# Boron breakthrough lag through a graded oxynitride

## What I want and what I assume

Boron enters an oxynitride film from the gate and leaves it into silicon. I want the delay that the film adds to the long-time delivery of boron, for an arbitrary fixed nitrogen profile.

The gate face is at $x=0$, the silicon face at $x=L$, and flux is positive toward the silicon. My premises are:

1. The temperature, the thickness and the nitrogen profile stay fixed during the anneal. The boron diffusivity $D(x)$ is piecewise continuous, lies between two positive bounds, and depends on neither time nor boron concentration.
2. Boron is conserved in the film and moves as one species with flux $J=-D(x)\,\partial c/\partial x$.
3. There is no segregation: $c$ is continuous everywhere in the film, including places where $D$ jumps. The flux is continuous there too.
4. The gate holds $c(0,t)=C_0$, the silicon is a sink with $c(L,t)=0$, and the film starts empty, $c(x,0)=0$.

So for $t>0$
$$\frac{\partial c}{\partial t}=-\frac{\partial J}{\partial x}=\frac{\partial}{\partial x}\left(D(x)\frac{\partial c}{\partial x}\right).$$

I define the cumulative diffusion resistance
$$r(x)=\int_0^x\frac{du}{D(u)},\qquad R=r(L),$$
and the boron delivered to the silicon per unit area
$$Q(t)=\int_0^t J(L,t')\,dt'.$$
The lag $\tau$ is the time-axis intercept of the long-time straight line of $Q$:
$$Q(t)-J_\infty(t-\tau)\to 0\quad (t\to\infty),$$
where $J_\infty$ is the steady flux.

## Steady state

In steady state the flux is the same at every $x$, so $dc_s/dx=-J_\infty/D(x)$. Integrating from the gate gives $c_s(x)=C_0-J_\infty r(x)$. The sink condition $c_s(L)=0$ then fixes
$$J_\infty=\frac{C_0}{R},\qquad c_s(x)=C_0\left(1-\frac{r(x)}{R}\right).$$

## An identity for the delivered boron

I integrate the conservation law from $x$ to $L$:
$$J(x,t)=J(L,t)+\frac{d}{dt}\int_x^L c(u,t)\,du .$$
This says that whatever passes $x$ either leaves at $L$ or is stored between the two points.

Next I divide by $D(x)$ and integrate over the film. On the left,
$$\int_0^L\frac{J}{D}\,dx=-\int_0^L\frac{\partial c}{\partial x}\,dx=c(0,t)-c(L,t)=C_0 .$$
On the right, the first term gives $R\,J(L,t)$. In the second I exchange the order of integration over the triangle $0<x<u<L$:
$$\int_0^L\frac{dx}{D(x)}\int_x^L c(u,t)\,du=\int_0^L c(u,t)\left(\int_0^u\frac{dx}{D(x)}\right)du=\int_0^L r(u)\,c(u,t)\,du .$$
Hence
$$C_0=R\,J(L,t)+\frac{d}{dt}\int_0^L r\,c\,dx .$$
Integrating in time, with an empty film at the start, I get
$$Q(t)=\frac{C_0}{R}\,t-\frac1R\int_0^L r(x)\,c(x,t)\,dx .$$

This holds at every $t\ge 0$. The delay therefore comes from boron stored in the film, weighted by the resistance between the gate and the place where it sits.

## Taking the long-time limit

I write $c=c_s+w$. Inserting $c_s$ in the storage integral gives
$$\frac1R\int_0^L r\,c_s\,dx=\frac{C_0}{R}\cdot\frac1R\int_0^L r(R-r)\,dx .$$
With
$$\boxed{\;\tau=\frac1R\int_0^L r(x)\,[R-r(x)]\,dx\;}$$
the identity becomes
$$Q(t)=J_\infty(t-\tau)-\frac1R\int_0^L r\,w\,dx .$$
It remains to show that the last term vanishes at long times.

The deviation $w$ obeys the same diffusion equation as $c$, but is zero at both faces. I multiply that equation by $w$ and integrate by parts. The boundary terms vanish, and continuity of $w$ and of its flux removes any contribution from jumps in $D$:
$$\frac{d}{dt}\int_0^L w^2dx=-2E,\qquad E=\int_0^L D\left(\frac{\partial w}{\partial x}\right)^2dx .$$

To compare $E$ with $\int w^2dx$, I split $E=E_1+E_2$ at the point $x$, with $E_1$ from the gate side and $E_2$ from the silicon side. Since $w$ vanishes at both faces, the Cauchy–Schwarz inequality gives
$$w(x)^2\le r(x)\,E_1,\qquad w(x)^2\le [R-r(x)]\,E_2 .$$
For an interior point I divide each inequality by its resistance and add:
$$w^2\left(\frac1r+\frac1{R-r}\right)\le E\quad\Longrightarrow\quad w^2\le E\,\frac{r(R-r)}{R}.$$
Integrating over the film gives $\int w^2dx\le\tau E$, with the same $\tau$ as in the box. So
$$\frac{d}{dt}\int_0^L w^2dx\le-\frac2\tau\int_0^L w^2dx,$$
and the root of $\int w^2dx$ falls at least as fast as $e^{-t/\tau}$.

At the start $w=-c_s$, whose magnitude is at most $C_0$, and $r\le R$. One more use of Cauchy–Schwarz yields
$$\left|Q(t)-J_\infty(t-\tau)\right|\le C_0L\,e^{-t/\tau}.$$
The remainder vanishes, so the boxed expression is the lag. The bound also tells me how closely the straight line gives the dose at a finite time.

## Reversing the nitrogen profile

Let the reversed film have $\tilde D(x)=D(L-x)$. With $v=L-u$,
$$\tilde r(x)=\int_0^x\frac{du}{D(L-u)}=\int_{L-x}^{L}\frac{dv}{D(v)}=R-r(L-x),\qquad \tilde R=R .$$
Therefore
$$\tilde r(x)[R-\tilde r(x)]=[R-r(L-x)]\,r(L-x).$$
Integrating over $x$ and substituting $x\to L-x$ returns the original integral. Both $\tau$ and $J_\infty$ are unchanged by reversal of the whole profile.

## Two checks

**Uniform film.** Here $r=x/D$ and $R=L/D$, so
$$\tau=\frac{1}{DL}\int_0^L x(L-x)\,dx=\frac{L^2}{6D}.$$

**A graded film solved by Laplace transform.** I take $D=D_0(1+kx)^2$ with $k>0$, and set $y=1+kx$, $m=1+kL$. The transformed equation is
$$\frac{d}{dy}\left(y^2\frac{d\hat c}{dy}\right)=\frac{s}{k^2D_0}\,\hat c .$$
The solution with $\hat c=C_0/s$ at $y=1$ and $\hat c=0$ at $y=m$ is
$$\hat c=\frac{C_0}{s}\,\frac{y^{-1/2}\sinh[q\ln(m/y)]}{\sinh(q\ln m)},\qquad q=\sqrt{\frac14+\frac{s}{k^2D_0}} .$$
Its flux at the silicon face is
$$s\hat J(L,s)=C_0D_0k\,\frac{\sqrt m\,q}{\sinh(q\ln m)} .$$
From the definition of the lag, $\int_0^\infty(J_\infty-J)\,dt=J_\infty\tau$, so $s\hat J=J_\infty(1-s\tau+\dots)$ near $s=0$. Thus $\tau=-d\ln(s\hat J)/ds$ at $s=0$. There $q=1/2$ and $dq/ds=1/(k^2D_0)$, which gives
$$\tau=\frac{1}{k^2D_0}\left[\frac{m+1}{m-1}\ln m-2\right].$$

The boxed formula uses $r=(1-1/y)/(kD_0)$ and becomes
$$\tau=\frac{1}{k^2D_0}\,\frac{\int_1^m(1-1/y)(1/y-1/m)\,dy}{1-1/m},$$
which evaluates to the same bracket. The two routes agree for a profile that is not symmetric.

## Why nitrogen at both faces matters

The product $r(R-r)$ is at most $R^2/4$, reached at $r=R/2$. Hence
$$\tau\le\frac{LR}{4}.$$
The bound is approached when two vanishingly thin face layers each carry half of $R$: then $r=R/2$ through the interior. If one thin face layer carries all of $R$, the interior has $r=0$ or $r=R$, and the lag tends to zero in the same limit. At fixed thickness and fixed $R$, the steady flux does not distinguish these films, but the lag does.

## Numerical illustration: nitrogen-rich layers at both faces

I use a model oxide of thickness $L=$ 3 nm with $C_0=$ 10¹⁹ cm$^{-3}$ at the gate. I assume that the local diffusion resistance rises linearly with the nitrogen fraction $n(x)$:
$$\frac1{D(x)}=\frac{1+\kappa n(x)}{D_0},\qquad n(x)=n_g e^{-x/\lambda_g}+n_s e^{-(L-x)/\lambda_s}.$$

| Assumed parameter | Value |
|---|---|
| nitrogen-free diffusivity $D_0$ | 10⁻¹⁶ cm²/s |
| resistance coefficient $\kappa$ | 100 |
| gate-side nitrogen amplitude $n_g$ | 0.1 |
| silicon-side nitrogen amplitude $n_s$ | 0.05 |
| gate-side decay length $\lambda_g$ | 0.4 nm |
| silicon-side decay length $\lambda_s$ | 0.3 nm |

Integrating $1/D$ from the gate,
$$r(x)=\frac1{D_0}\left\{x+\kappa n_g\lambda_g\left(1-e^{-x/\lambda_g}\right)+\kappa n_s\lambda_s\left[e^{-(L-x)/\lambda_s}-e^{-L/\lambda_s}\right]\right\}.$$
This gives $R=$ 8.50 × 10⁹ s/cm and $J_\infty=C_0/R=$ 1.18 × 10⁹ cm$^{-2}$ s$^{-1}$. Numerical quadrature of the boxed integral then gives

$$\tau=494\ \text{s}.$$

The nitrogen-free film of the same thickness has $L^2/(6D_0)=$ 150 s, so the two layers multiply the model's lag by 3.29. The upper bound $LR/4$ is 637 s.

Exchanging the two layers, each with its own amplitude and decay length, reverses the whole profile and gives 494 s again. If I instead mirror the silicon-side layer alone onto the gate side, $R$ and $J_\infty$ stay the same, but the lag falls to 356 s.

The resistance coefficient $\kappa$ is varied in the plot, which shows the lag for layers at both faces and for both layers at the gate, together with the bound $LR/4$; the thickness stays at $L=$ 3 nm, and $D_0$, the nitrogen amplitudes and the decay lengths keep their values from the table. Both lags start from the nitrogen-free value at $\kappa=0$ and rise with $\kappa$. The film with layers at both faces pulls ahead, although the two films have the same $R$ and therefore the same steady flux at each $\kappa$.

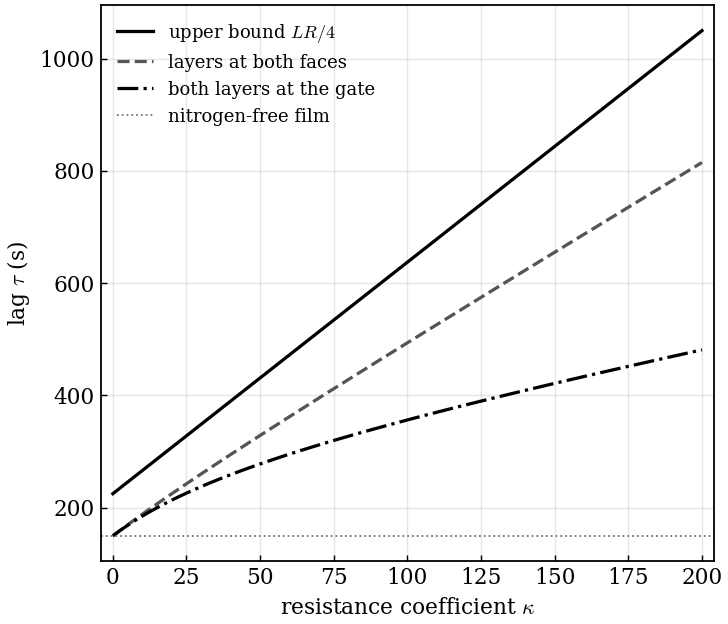

For an anneal of 3600 s, the straight line gives a delivered dose of
$$J_\infty(t-\tau)=3.66 × 10¹²\ \text{cm}^{-2},$$
and the derived bound limits its error to 2.04 × 10⁹ cm$^{-2}$. These values belong to the model film with the assumed parameters in the table.